# Are the patches of a W/Ge contact independent?

I model a tungsten contact on n-type germanium as $M$ patches of equal area, connected in parallel between the same two potentials. Patch $i$ has an electron barrier $\varphi_i$, counted as an energy. I take thermionic emission over each barrier, with no lateral coupling between patches. The zero-bias conductance of a patch is then

$$g_i=A_p\,\frac{qA^*T}{k_B}\,e^{-\varphi_i/k_BT},$$

with patch area $A_p$, elementary charge $q$ and a common Richardson constant $A^*$. The barriers are Gaussian with common mean $\varphi_0$ and standard deviation $\sigma$, so $X_i=\ln(g_i/g_m)$ is Gaussian with mean zero and standard deviation

$$s=\frac{\sigma}{k_BT}.$$

Here $g_m$ is the median patch conductance, the value of $g_i$ at $\varphi_i=\varphi_0$. All averages below run over an ensemble of nominally identical contacts.

If the patches are independent, the total $G=\sum_i g_i$ obeys

$$\langle G\rangle=Mg_m\,e^{s^2/2},\qquad V_0\equiv\frac{\operatorname{Var}G}{\langle G\rangle^2}=\frac{e^{s^2}-1}{M}.$$

The assumption I want to test is the independence. A barrier shift shared by all grains of one contact would break it.

## Where independence enters

The mean does not need it. Expectation is linear, and each patch contributes $\langle g_i\rangle=g_m e^{s^2/2}$ whatever the others do.

The variance does need it:

$$\operatorname{Var}G=\sum_i\operatorname{Var}g_i+\sum_{i\ne j}\operatorname{Cov}(g_i,g_j).$$

Independence removes the second sum. The first has $M$ terms and the second has $M(M-1)$, so the covariance per pair enters with a weight $M-1$ relative to the variance per patch.

## Putting the correlation back

I now let the $X_i$ be jointly Gaussian with $\operatorname{Cov}(X_i,X_j)=\rho_{ij}s^2$ and $\rho_{ii}=1$. The sum $X_i+X_j$ is Gaussian with variance $2s^2(1+\rho_{ij})$, hence

$$\langle g_ig_j\rangle=g_m^2\,e^{s^2(1+\rho_{ij})}.$$

Subtracting $\langle g_i\rangle\langle g_j\rangle=g_m^2e^{s^2}$ gives

$$\operatorname{Cov}(g_i,g_j)=g_m^2e^{s^2}\left(e^{\rho_{ij}s^2}-1\right).$$

I sum over all pairs and divide by $\langle G\rangle^2=M^2g_m^2e^{s^2}$:

$$V=\frac{e^{s^2}-1}{M}+\frac1{M^2}\sum_{i\ne j}\left(e^{\rho_{ij}s^2}-1\right).$$

Expanding the second term to first order in the correlations leaves their average over pairs, $\bar\rho$:

$$\boxed{\Delta_1=\left(1-\frac1M\right)\bar\rho\,s^2}\qquad \bar\rho=\frac{1}{M(M-1)}\sum_{i\ne j}\rho_{ij}.$$

This is the first correction to the relative variance. Since $e^x-1\ge x$, the full correction is never smaller than $\Delta_1$.

Compared with the independent result,

$$\frac{\Delta_1}{V_0}=(M-1)\,\bar\rho\,\frac{s^2}{e^{s^2}-1}.$$

At fixed $s$, what matters is $\bar\rho$ multiplied by the number of partners each patch has.

## A shift shared by the whole contact

To connect $\bar\rho$ to barriers, I write

$$\varphi_i=\varphi_0+u+v_i,$$

where $u$ is common to one contact and $v_i$ belongs to the grain. All these Gaussian variables are independent, with zero mean and variances $\sigma_u^2$ and $\sigma^2-\sigma_u^2$. Every pair then has the same correlation,

$$\rho=\frac{\sigma_u^2}{\sigma^2},$$

and the correction becomes

$$\Delta=\left(1-\frac1M\right)\left(e^{\sigma_u^2/(k_BT)^2}-1\right),\qquad \Delta_1=\left(1-\frac1M\right)\frac{\sigma_u^2}{(k_BT)^2}.$$

At fixed $\sigma_u$, the grain-to-grain part of the spread drops out of the correction.

## Size for ten patches

I take $M=$ 10 and $T=$ 300 K. For the barrier statistics I use an assumed total spread $\sigma=$ 25 meV and an assumed shared part $\sigma_u=$ 8 meV. The numbers that follow are therefore results of this model contact.

The inputs give $s=$ 0.967 and $\rho=$ 0.102. The mean conductance is 1.60 times the median-patch estimate $Mg_m$, with or without the correlation.

| Quantity | Value |
|---|---:|
| Independent relative variance $V_0$ | 0.155 |
| First correction $\Delta_1$ | 0.0862 |
| Full correction $\Delta$ | 0.0904 |
| Corrected relative variance $V=V_0+\Delta$ | 0.245 |
| Relative standard deviation, independent | 0.393 |
| Relative standard deviation, corrected | 0.495 |

The first correction is 0.557 of the independent variance, so the shared shift adds more than half of $V_0$. The first-order term supplies 0.953 of the full correction.

I can also express the loss of averaging as an effective number of independent patches,

$$M_{\rm eff}=\frac{e^{s^2}-1}{V},$$

which is 6.31 here.

How much correlation would double the variance? Setting $\Delta=V_0$ gives

$$\rho_2=\frac1{s^2}\ln\left(1+\frac{e^{s^2}-1}{M-1}\right).$$

For this contact $\rho_2=$ 0.170, which corresponds to a shared spread of 10.3 meV at the same total $\sigma$.

## Does the pattern of correlation matter?

As a check, I place the patches in a row and correlate nearest neighbours alone, with the same coefficient $\rho$. For $0\le\rho<1/2$ this is a valid correlation matrix, because its eigenvalues are $1+2\rho\cos[k\pi/(M+1)]$ with $k=1,\dots,M$, and all are positive.

There are $2(M-1)$ ordered neighbour pairs, so

$$\Delta_{\rm nn}=\frac{2(M-1)}{M^2}\left(e^{\rho s^2}-1\right)=\frac2M\,\Delta.$$

This equals 0.0181, or 0.117 of $V_0$. The same pair coefficient thus adds less variance when it reaches neighbours alone.

The two cases also scale differently. At fixed $s$ and $\rho$, $\Delta_{\rm nn}$ falls as $1/M$ for large $M$, like $V_0$. With the shared shift, the relative variance tends to

$$V\to e^{\rho s^2}-1\qquad(M\to\infty),$$

which is 0.100 for the present parameters. Adding patches cannot average away a shift that they all share.

With a shared shift the relative variance levels off towards its limit as patches are added, while for independent patches and for neighbour correlation alone it keeps falling. The curves show the relative variance of $G$ against $M$ on logarithmic axes, at fixed $T=$ 300 K and $\sigma=$ 25 meV, with the same pair coefficient $\rho=$ 0.102 in both correlated cases.

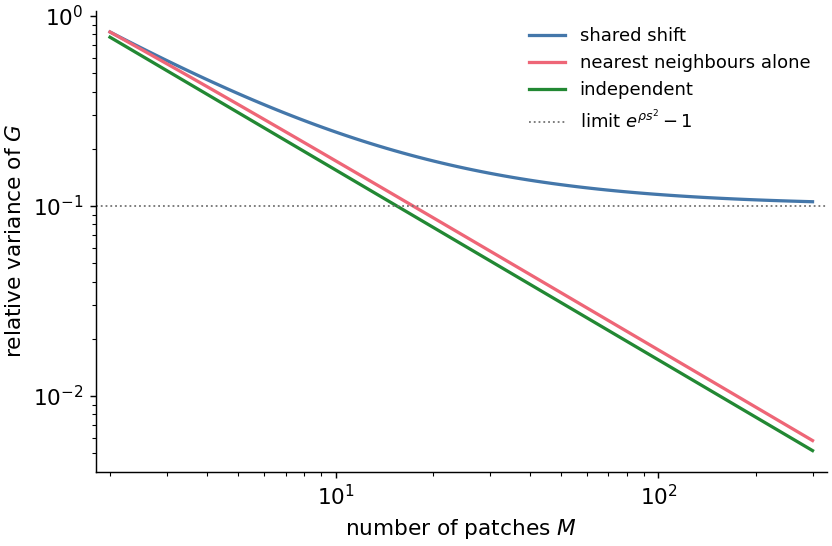

## A trap in estimating $s$

Suppose I obtained $s^2$ from the patch-to-patch sample variance within one contact. The common $u$ cancels from every difference $X_i-\bar X$, where $\bar X$ is the mean over the patches. With the denominator $M-1$, the expected sample variance is

$$\left\langle\frac1{M-1}\sum_i(X_i-\bar X)^2\right\rangle=(1-\rho)s^2.$$

Putting this expected value into the independent formula gives a relative variance of 0.132. The corrected value 0.245 is larger by a factor of 1.86. Two errors combine here: the single-patch spread is too small, and the covariance is missing.

My conclusion for this model is that the mean formula survives without independence, while the variance formula needs the pair sum. For a contact-wide barrier shift, the first-order quantity to compare with $V_0$ is $(1-1/M)(\sigma_u/k_BT)^2$.